Flat-flux angle for a Ga cell aimed at a rotating wafer: limits and scaling

1. Model and conventions

I put the wafer in the plane z = 0 with its centre at the origin. The cell is a point-like emitter at (a, 0, h), with lateral offset a and depth h, both measured from the wafer centre. Its axis points at the centre. I write

S = a² + h², L = √S, sin α = a/L, cos α = h/L.

L is the source distance and α is the angle between the cell axis and the wafer normal.

The premises are: steady cosine emission; straight, collision-free flight; a flat wafer that turns at constant speed about its normal through the centre. F is the rate of arriving Ga atoms per wafer area. Until section 8 it is averaged over whole turns.

A cosine emitter with total emission rate Φ sends Φ cos θ/π into unit solid angle at angle θ from its axis. The integral over the forward hemisphere is Φ, which fixes the prefactor.

2. Dimensional analysis

F is proportional to Φ, so F/Φ is an inverse area built from a, h and r. Three lengths leave two ratios:

F = (Φ/S) · g(r/L, a/h).

I use ρ = r/L and q = ρ² for position on the wafer. For the cell angle I use

κ = cos 2α = (h² − a²)/S.

κ runs from 1 for a cell on the wafer axis to −1 for a cell in the wafer plane. The uniformity F(r)/F(0) contains neither Φ nor the absolute size of the chamber. If I scale a, h and r together, it stays fixed while F falls as 1/S.

3. The rotation average in closed form

Take a wafer point at (r cos φ, r sin φ, 0). The squared distance to the emitter is

d² = S + r² − 2ar cos φ.

The emission cosine is (S − ar cos φ)/(Ld) and the incidence cosine is h/d. The local flux is therefore

(Φ/π) · h(S − ar cos φ)/(L d⁴).

At r = 0 this is F(0) = Φ cos α/(πS). With s = sin α, the local flux relative to the centre is

f = (1 − sρ cos φ)/(1 + ρ² − 2sρ cos φ)².

I set A = 1 + q and B = 2sρ. The numerator splits as

1 − sρ cos φ = ½(A − B cos φ) + ½(1 − q).

For A > B the average of 1/(A − B cos φ) over φ is (A² − B²)^(−1/2). Minus its derivative with respect to A gives the average of 1/(A − B cos φ)², which is A(A² − B²)^(−3/2). Here A² − B² = 1 + 2κq + q², because 4s² = 2 − 2κ. Adding the two pieces gives

G(q) = F(r)/F(0) = (1 + κq)/(1 + 2κq + q²)^(3/2).   [closed form]

This needs the whole circle of radius r to be lit, so that the emission cosine stays positive: ar < S, or ρ < 1/s.

The closed form is also a derivative:

G = d/dq [ q/√(1 + 2κq + q²) ].

The inverse square root generates the Legendre polynomials, so for q < 1

G = Σ (n + 1) Pₙ(−κ) qⁿ, n = 0, 1, 2, …

4. Small radius and the flat angle

The first terms of the series are

G = 1 − 2κq + (3/2)(3κ² − 1)q² + O(q³).

In the original lengths, −2κ = 4a²/S − 2, hence

F(r)/F(0) = 1 + (r²/S)(4a²/S − 2) + O(r⁴).

The quadratic error vanishes at κ = 0. That means a = h and α = π/4, or 45°. For α below this value the flux falls away from the centre; above it the flux first rises.

I can follow the cancellation in the expansion of f. The two distance powers and the two cosines together contribute −2ρ² without any dependence on φ. The offset contributes 8s²ρ² cos² φ, whose average is 4s²ρ². The two balance at s² = 1/2.

At the flat angle the closed form reduces to

F(r)/F(0) = (1 + r⁴/S²)^(−3/2) = 1 − (3/2) r⁴/S² + O(r⁸).

The first surviving error is therefore quartic and negative. Doubling the wafer diameter at fixed L multiplies this leading error by 2⁴. At a fixed angle with κ ≠ 0 it multiplies the leading error by 2².

5. Small and large offset, small and large depth

Cell near the wafer axis (s → 0). I put κ = 1 − 2s² into the closed form and expand in s²:

G = (1 + q)⁻² [1 + 2s² q(2 − q)/(1 + q)² + O(s⁴)].

The leading factor is the on-axis profile. The correction raises the relative flux for q < 2. At small q it is 4s²q, which is the offset term of section 4.

Cell near the wafer plane (c = cos α → 0). With κ = −1 + 2c² and q < 1,

G = (1 − q)⁻² [1 − 2c² q(2 + q)/(1 − q)² + O(c⁴)].

Now the flux rises towards the edge. The expansion parameter is 4c²q/(1 − q)², so the crossover lies at 1 − q = 2c√q. For small c this is L − r ≈ h: the regime ends when r comes within about one depth h of the foot of the emitter. At r = L the closed form gives the finite value G = 1/(4c).

Depth at fixed offset. The centre flux is F(0) = Φh/[π(a² + h²)^(3/2)], with the limits

h ≪ a: F(0) = (Φh/πa³)[1 − 3h²/(2a²) + …]
h ≫ a: F(0) = (Φ/πh²)[1 − 3a²/(2h²) + …]

The two leading forms meet at h = a, which is also the flat condition. The maximum of F(0) at fixed a lies at h = a/√2, so it does not coincide with the flat condition.

The quadratic error at fixed a is 2r²(a² − h²)/(a² + h²)². Its limits are

h ≪ a: +(2r²/a²)[1 − 3h²/a² + …]
h ≫ a: −(2r²/h²)[1 − 3a²/h² + …]

The sign changes at h = a. A distant cell thus gains uniformity as 1/h², and its centre flux falls with the same power.

6. Large radius

For ρ > 1/s part of each turn is dark, and I replace a negative emission cosine by zero. At ρ ≫ 1 the denominator of f tends to ρ⁴, which leaves

F(r)/F(0) → ρ⁻⁴ ⟨max(1 − y cos φ, 0)⟩, y = sρ.

For y ≤ 1 the average is 1 and the tail is ρ⁻⁴. This range exists at ρ ≫ 1 when s is small. For y ≫ 1 the average tends to y/π, and the tail becomes

F(r)/F(0) → s/(πρ³).

The two asymptotes meet at y = π, which is r = πS/a. An offset cell therefore has a slower far tail than a cell on the axis.

7. Quadratic against quartic: where the crossover lies

Near the flat angle I compare the term −2κq with −(3/2)q². They have equal size at

q = 4|κ|/3, or r = L√(4|κ|/3), for |κ| ≪ 1.

Inside this radius the quadratic error leads; outside it the quartic one does, as long as q ≪ 1.

For a wafer of radius R, let q₀ = R²/S. With α = π/4 + δ and small δ, κ = −sin 2δ ≈ −2δ. The quartic term leads at the edge when

|δ| < 3q₀/8.

To leading order, the angle with the smallest peak-to-peak variation lies at the upper limit of this window, δ = 3q₀/8. To show this, I set b = −κ, of order q₀. Through order q₀² the deviation from the centre is

e(q) = 2bq − (3/2)q², 0 ≤ q ≤ q₀.

For 0 ≤ b ≤ 3q₀/2 the maximum lies at q = 2b/3 and has height 2b²/3.

- If b ≤ 3q₀/4, the edge is the minimum. The spread is (2/3)(b − 3q₀/2)², which falls as b grows.
- If b ≥ 3q₀/4, the centre is the minimum. The spread is 2b²/3, which grows with b.

Outside 0 ≤ b ≤ 3q₀/2 the deviation is monotonic on the wafer, and its spread exceeds 3q₀²/2. The minimum is therefore at b = 3q₀/4, where edge and centre receive equal flux:

α = π/4 + 3q₀/8, spread = 3q₀²/8.

At α = π/4 itself the spread is 3q₀²/2, four times as much. The flat angle removes the curvature at the centre; the balanced angle minimises the spread over a finite disc. They merge as R/L → 0.

8. Two further small parameters: aim and number of turns

Aim error. I turn the cell axis by η in the plane that contains the wafer normal and the emitter. Positive η moves the aim point towards the cell's side of the wafer. The emission numerator, divided by its centre value, becomes 1 − (sin α − cos α tan η)ρ cos φ. The average of cos φ/(A − B cos φ)² is B(A² − B²)^(−3/2), so with the whole circle lit

F(r)/F(0) = (1 + κq + q sin 2α tan η)/(1 + 2κq + q²)^(3/2).

The quadratic coefficient is now −2 cos 2α + sin 2α tan η. Near π/4 it is 4δ + η to first order. An angular error of the cell position, with the aim restored, thus weighs four times as much as an equal aim error.

Wafer height. Suppose the cell stays fixed at the flat setting and the wafer moves towards it by Δ, so that h becomes h − Δ. Then δ = Δ/(2h) to first order. The unchanged cell axis now has η = δ relative to the new line to the centre. The two contributions add to 5δ = 5Δ/(2h). This positive quadratic term cancels the quartic drop at the edge when

Δ = (3/5) h q₀.

Number of turns. Without rotation, f = 1 + 3sρ cos φ + O(ρ²), a gradient across the wafer. After N turns from starting azimuth φ₀, the first-order remainder is

3sρ · sin(πN) cos(πN + φ₀)/(πN).

It vanishes for whole N; all higher harmonics then vanish too. For other N its envelope is 3sρ/(πN). At the flat angle this envelope equals the quartic error (3/2)ρ⁴ at

N = √2/(πρ³).

Below this number a fractional last turn can outweigh the error that the flat angle leaves.

9. Price in flux

The derivative form of G integrates at once. The fraction of all emitted atoms that reach a wafer of radius R is

cos α · q₀/√(1 + 2κq₀ + q₀²),

and the wafer-averaged flux is F(0)/√(1 + 2κq₀ + q₀²). At the flat angle the mean lies q₀²/2 below the centre value to leading order, one third of the edge drop.

Now I fix the allowed edge drop ε ≪ 1 and let L follow.

Flat angle: L = R[3/(2ε)]^(1/4), F(0) = Φ√ε/(√3 πR²).
On axis: L = R√(2/ε), F(0) = Φε/(2πR²).

At equal Φ the flat geometry gives 2/√(3ε) times the centre flux of the on-axis geometry. The gain grows as the tolerance tightens, because the required distance scales as ε^(−1/4) in place of ε^(−1/2).

10. Numbers for Ga on a 75 mm GaAs wafer

The wafer diameter is given. I assume a source distance L = 250 mm and a Ga emission rate Φ = 10¹⁸ s⁻¹. The numbers below belong to this model cell.

The edge has R/L = 0.150 and q₀ = 0.0225. The flat setting needs a = h = 176.8 mm. Its centre flux is 3.60 × 10¹⁴ cm⁻² s⁻¹, and the wafer receives 1.59 % of the emitted Ga.

For comparison I also take an assumed cell angle of 35°. With L held fixed, the closed form gives these edge drops relative to the centre:

cell on the wafer axis: 4.35 %
cell at 35°: 1.59 %
cell at 45°: 0.0759 %

The balanced angle, found from G(q₀) = 1, is 45.48°. There the edge matches the centre, and the largest deviation between them is 0.0190 %.

The crossovers at the wafer edge follow from sections 7 and 8:

- Cell position: the quadratic and quartic terms are equal at |δ| = 0.483°.
- Aim: the corresponding value is |η| = 3q₀/2 = 1.93°. To first order this shifts the aim point by √2 Lη = 11.9 mm along the wafer.
- Wafer height: moving the wafer 2.39 mm towards the fixed cell balances edge and centre to leading order.
- Turns: the envelope of a fractional turn equals the quartic edge error at N = 133. With an assumed rotation period of 6 s this takes 800 s.

Finally I ask for an edge drop of 0.1 %. The leading formulas require L = 233 mm at the flat angle and L = 1677 mm on the axis. At equal emission rate, the flat geometry then delivers 36.5 times the centre flux.

How far from the wafer must the cell stand to meet this tolerance at each angle? The plot shows the edge drop from the closed form against L for the 75 mm wafer, with the cell on the axis, at 35° and at 45°; the horizontal line marks the allowed 0.1 %. The flat-angle curve falls as L⁻⁴ at large L and meets the line at the shortest distance, while the other two fall only as L⁻².

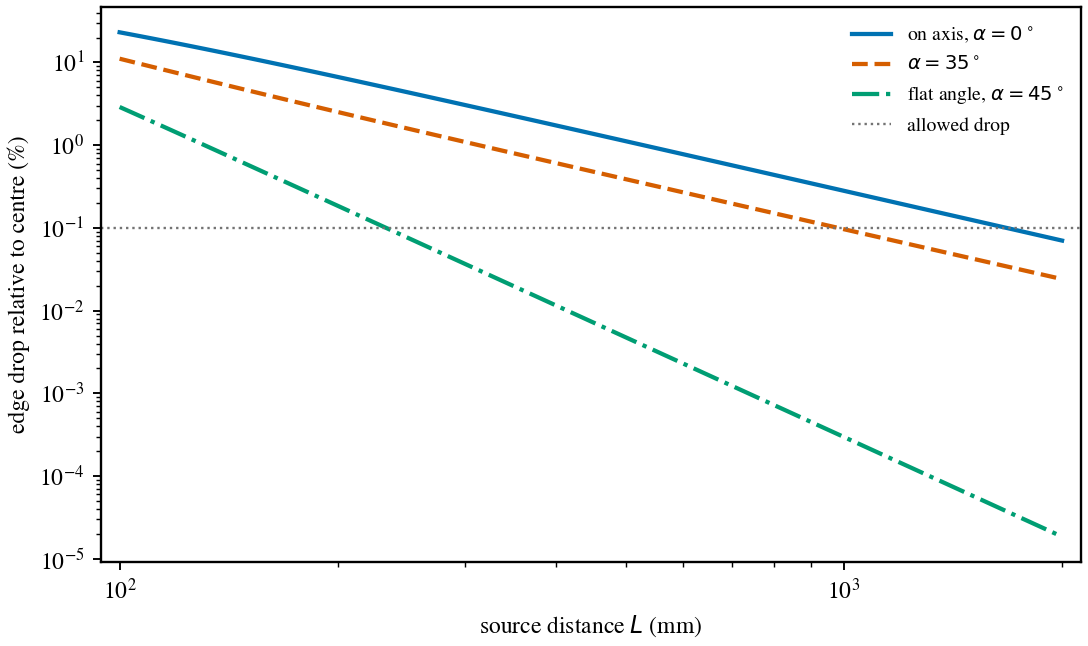

